\section*{Residual strain above critical thickness: limits and scaling}

A tensile Si film of thickness $h=50$~nm lies on relaxed Si$_{0.7}$Ge$_{0.3}$. Let $f$ and $\varepsilon$ be the positive magnitudes of misfit and residual strain, $b$ the Burgers vector length and $\alpha$ the core parameter. Film and substrate share isotropic elastic constants $G,\nu$. Threading arms glide without friction until their net force vanishes, and dislocation interactions are neglected.

\textbf{Predict:} can $G$ appear in $\varepsilon$? It is the sole quantity containing force, so it cancels: $\varepsilon$ depends on $h/b$ and pure numbers.

\subsection*{Force balance}
Let the Burgers vector make angles of cosine $1/2$ with the misfit line and with its in-plane normal. Driving force equals line tension:
\begin{equation}
\frac{2G(1+\nu)}{1-\nu}\,\varepsilon h\,\frac b2=\frac{Gb^2(1-\nu/4)}{4\pi(1-\nu)}\ln\frac{\alpha h}{b}.
\end{equation}
Hence
\begin{equation}
\varepsilon=\kappa\frac bh\ln\frac{\alpha h}{b},\qquad \kappa=\frac{4-\nu}{16\pi(1+\nu)}.
\end{equation}

\textbf{Predict:} where does $f$ enter? Through the onset $\varepsilon(h_c)=f$. Dividing by this condition gives, for $h\ge h_c$,
\begin{equation}
\frac{\varepsilon}{f}=\frac{h_c}{h}\frac{\ln(\alpha h/b)}{\ln(\alpha h_c/b)}=\frac1H\left(1+\frac{\ln H}{\Lambda}\right),
\end{equation}
with $H=h/h_c$ and $\Lambda=\ln(\alpha h_c/b)$. Take the larger root $h_c$, so $\Lambda>1$ and $\varepsilon$ falls with $h$.

\subsection*{Thickness and Burgers vector}
At fixed $f,\alpha,\kappa$, $h_c\propto b$, so raising $h$ and lowering $b$ are equivalent. For $H=1+\delta$ with $\delta\to0^+$,
\begin{equation}
\frac{\varepsilon}{f}=1-\left(1-\frac1\Lambda\right)\delta+\left(1-\frac3{2\Lambda}\right)\delta^2+\cdots
\end{equation}
For $H\to\infty$,
\begin{equation}
\frac{\varepsilon}{f}=\frac{\ln H}{\Lambda H}\left(1+\frac{\Lambda}{\ln H}\right).
\end{equation}
\textbf{Predict} the crossover: the two terms are equal at $\ln H=\Lambda$, or $h_\times=\alpha h_c^2/b$.

\subsection*{Misfit, line tension and core}
Set $q=f/(\kappa\alpha)$. The onset reads $\Lambda e^{-\Lambda}=q$, so $q<1/e$. With $L=\ln(1/q)$, iterating $\Lambda=L+\ln\Lambda$ for $q\to0$ gives
\begin{equation}
\Lambda=L+\ln L+\frac{\ln L}{L}+\cdots,\qquad h_c=\frac{\kappa b}{f}\Lambda.
\end{equation}
At the other end, $q=(1-\eta)/e$ with $\eta\to0^+$, expansion about $\Lambda=1$ gives
\begin{equation}
\Lambda=1+\sqrt{2\eta}+\frac{2\eta}{3}+\cdots
\end{equation}

Now fix $h$ and write $z=\alpha h/b$, $S=fh/(\kappa b)$, so $\varepsilon/f=\ln z/S$.
\begin{itemize}
\item \textbf{$f$ or $1/\kappa$}, with $z>e$: the onset is $S=\ln z$. A fractional excess $\varphi$ above it gives $\varepsilon/f=1-\varphi+\cdots$. Near the upper end, $\varepsilon/f=(e\ln z/z)(1+\eta+\cdots)$.
\item \textbf{$\alpha$}, with $S>1$: the onset is $\alpha_0=(b/h)e^S$. For $\alpha=\alpha_0(1-a)$, $\varepsilon/f=1-a/S+\cdots$. Near the lower end, $\alpha=(ef/\kappa)(1+a)$ gives $\varepsilon/f=(1+\ln S+a+\cdots)/S$.
\end{itemize}

\subsection*{Numbers}
Assume $f=0.012$, $b=0.38$~nm and $\alpha=4$. Compiled values (Oses 2018) $C_{11}=165.64$~GPa and $C_{12}=63.94$~GPa set the model's $\nu=C_{12}/(C_{11}+C_{12})=0.279$. Then:

\begin{center}
\begin{tabular}{ll}
$h_c$ & 8.17 nm\\
$\Lambda$ (root; small-$q$ series) & 4.45; 4.41\\
$\varepsilon(h)$ & 0.276\,\%\\
$\varepsilon/f$ & 0.230\\
$\ln H/\Lambda$ & 0.407\\
$h_\times$ & 702 nm
\end{tabular}
\end{center}

The film lies below $h_\times$: $1/H$ leads and the logarithm corrects it.

\textbf{Predict:} is the array dilute? Two orthogonal arrays of spacing $p$ give $f-\varepsilon=b/(2p)$. Adopt $p>h$ as the criterion. Its boundary $h_d$ satisfies
\begin{equation}
f(h_d-h_c)-\kappa b\ln\frac{h_d}{h_c}=\frac b2,
\end{equation}
so $h_d=26.1$~nm. At $h=50$~nm, $p=20.6$~nm, which is less than $h$. The tabulated strain is therefore an extrapolation of the dilute model beyond this criterion.

Relative residual strain $\varepsilon/f$ is plotted against $h$ together with its two terms, at fixed $f=0.012$, $b=0.38$~nm, $\alpha=4$ and $\nu=0.279$. The $1/H$ term is the larger one at the film's thickness, and the logarithmic term overtakes it only at $h_\times=702$~nm. Both thicknesses lie to the right of $h_d$, where the curves extrapolate the dilute model.

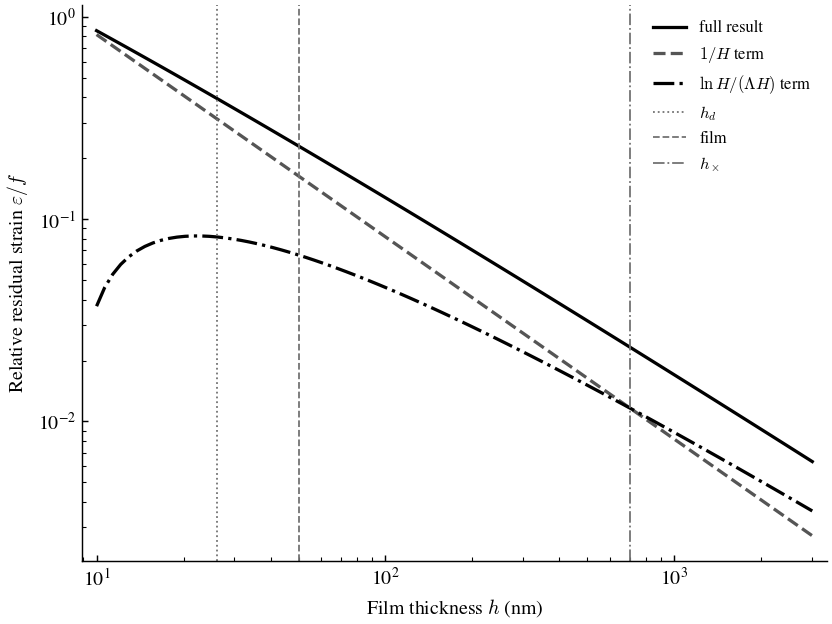

